# Fermi velocity from a mesh error

An RPA correlation energy $E_c$ is a sum over a mesh of wavevectors $\mathbf q$, and the region around $q=0$ needs a small-$q$ expansion. That expansion contains the velocity $i[H,\mathbf r]$. If the momentum $\mathbf p$ is used instead, a nonlocal potential leaves an error in $E_c$.

The figure shows three model cases: an insulator treated with $\mathbf p$, and an electron gas with a quarter of screened exchange, treated once with $\mathbf p$ and once with the velocity. The gas has one electron per cell and Fermi wavevector $k_F=0.59$ bohr$^{-1}$. Its Fermi velocity $v_F$ isn't plotted, but it can be recovered.

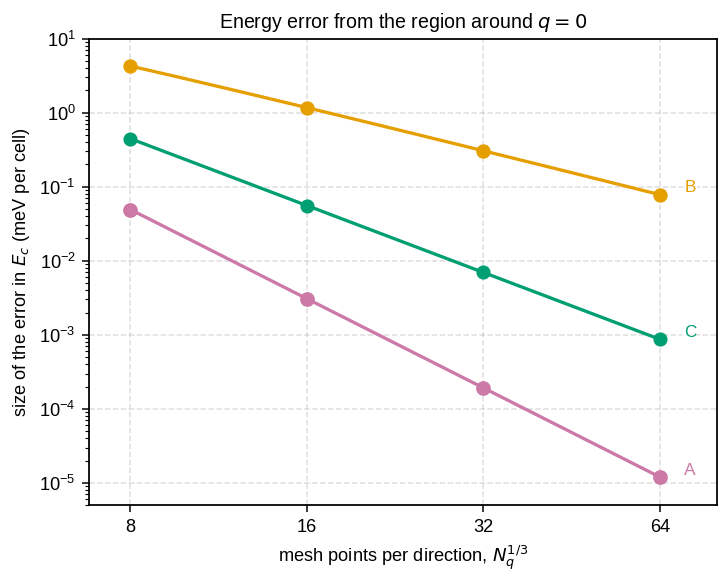

**Choose the line.** Let $m=N_q^{1/3}$ be the number of mesh points per direction. In the insulator, one mesh point carries a finite error with weight $1/N_q$, so the total falls as $m^{-3}$. In the gas, $\mathbf p$ multiplies an energy term $-k_F^2/(2\pi q)$ by $k_F/v_F$. Integrating this $1/q$ error over a small sphere around $q=0$ leaves $m^{-2}$. With the correct velocity, only $m^{-4}$ remains. The line needed here is therefore the one that loses a factor of about four at each doubling of $m$.

**Use its prefactor.** For a sphere with the volume of one mesh cell, the leading error in hartree atomic units is

$$\delta E\approx\frac{3\cdot2^{2/3}}{8\pi}\,\frac{k_F}{m^2}\left(1-\frac{k_F}{v_F}\right).$$

At $m=64$ the factor before the bracket is $0.74$ meV. The chosen line ends at $0.08\pm0.01$ meV, so

$$1-\frac{k_F}{v_F}\approx\frac{0.08}{0.74}\approx0.11,\qquad \frac{v_F}{k_F}=1.12\pm0.02 .$$

The axis gives only the size of the error; its sign is positive here, which selects $v_F>k_F$. Exchange has made the electrons at the Fermi surface about 12% faster than their momentum suggests. A 10% misreading of the energy shifts this ratio by only about 0.01.

The last point is the best one to use because the next term, of order $m^{-3}$ and opposite sign, is only 2% of the leading term there. At $m=8$ it is 17%, and the same estimate from the first point comes out near 1.10.

**A new case.** Take another isotropic metal with one electron per cell, $k_F=0.9$ bohr$^{-1}$, and a nonlocal potential that makes $v_F$ 5% *smaller* than $k_F$. At $m=16$, the leading term gives

$$\delta E\approx0.19\times\frac{0.9}{16^2}\left(1-\frac1{0.95}\right)\text{Ha}\approx-1\ \text{meV}.$$

The sign has reversed. Reducing the size to $0.1$ meV requires $m\approx50$, or about 30 times as many $\mathbf q$ points. For the insulator's $m^{-3}$ law, the same tenfold reduction would take only ten times as many.